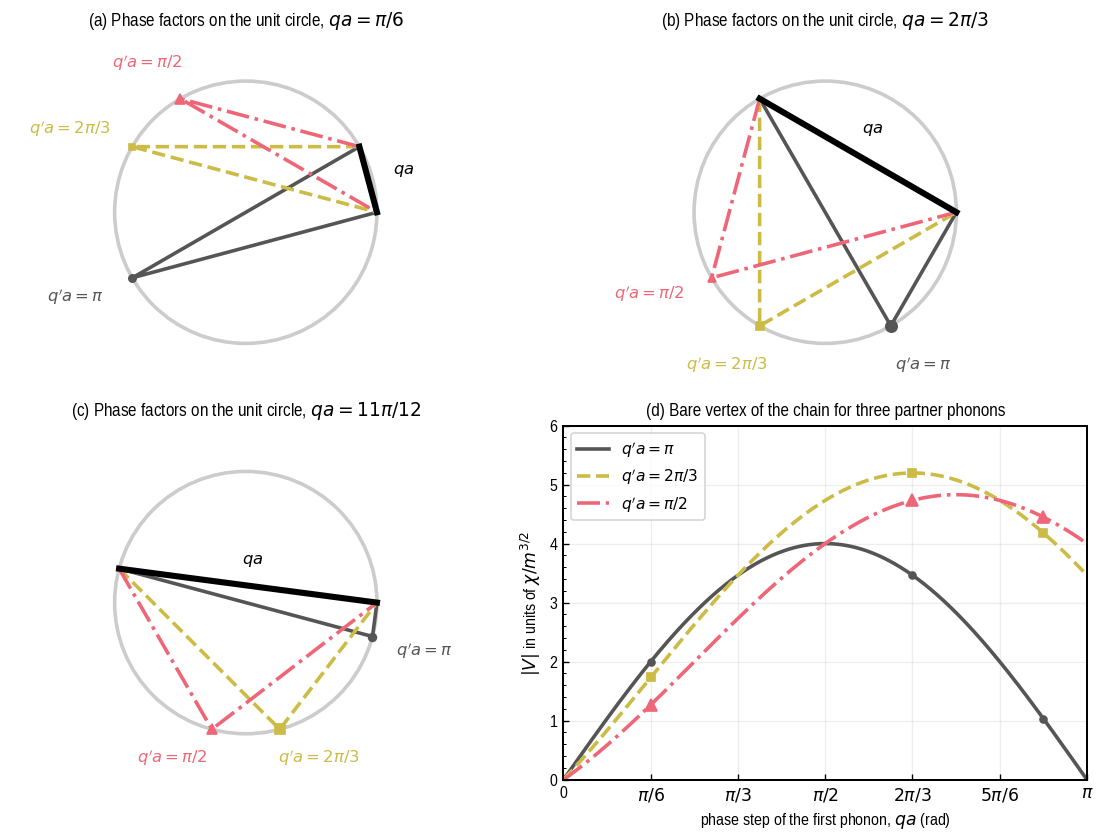

Three panels show a unit circle with three inscribed triangles sharing a heavy black side; the fourth is a graph. The black side runs from the circle's rightmost point anticlockwise to the phase factor $e^{iqa}$. A further turn by $q'a$ fixes the third corner: dark grey for $q'a=\pi$, yellow for $2\pi/3$, salmon for $\pi/2$.

- **(a)** The black side is short. The grey corner lies at lower left, nearly opposite; yellow and salmon lie at upper left.
- **(b)** The black side is longer, and the yellow triangle is equilateral.
- **(c)** The black side is almost a diameter. Grey is a sliver, its corner just below the rightmost point; salmon and yellow sit either side of the circle's lowest point.
- **(d)** Coupling strength $|V|$ is plotted against $qa$ from 0 to $\pi$. All curves start at zero. Grey rises fastest, then returns to zero. Yellow peaks highest, in the middle of the three markers. Salmon starts slowest but finishes on top.

The system is a model chain of equal masses $m$, spacing $a$, whose bonds have cubic energy $\chi(\Delta u)^3/6$, with $\Delta u$ the bond's stretch. Each phonon in a three-phonon process contributes one side length, and $|V|$, without quantum amplitudes, is their product in units of $\chi/m^{3/2}$. For a triangle in a unit circle, that product is four times the area. In (b), yellow has sides $\sqrt3$, giving $3\sqrt3\approx5.2$.

So the best partner makes the tallest triangle on the black base: its corner lies nearest the middle of the long arc, at $q'a=\pi-qa/2$. Grey therefore wins for small $qa$, yellow in between, salmon near $\pi$. Grey hands over to yellow at $qa=\pi/3$, where their corners are equally far from that middle; the same test locates the yellow–salmon crossing in (d).

The two zeros of grey have different owners. At the left, the first phonon's side vanishes. At the right, it is the third phonon's, the short grey side in (c): its wavevector has become equivalent to zero, a uniform translation that stretches no bond.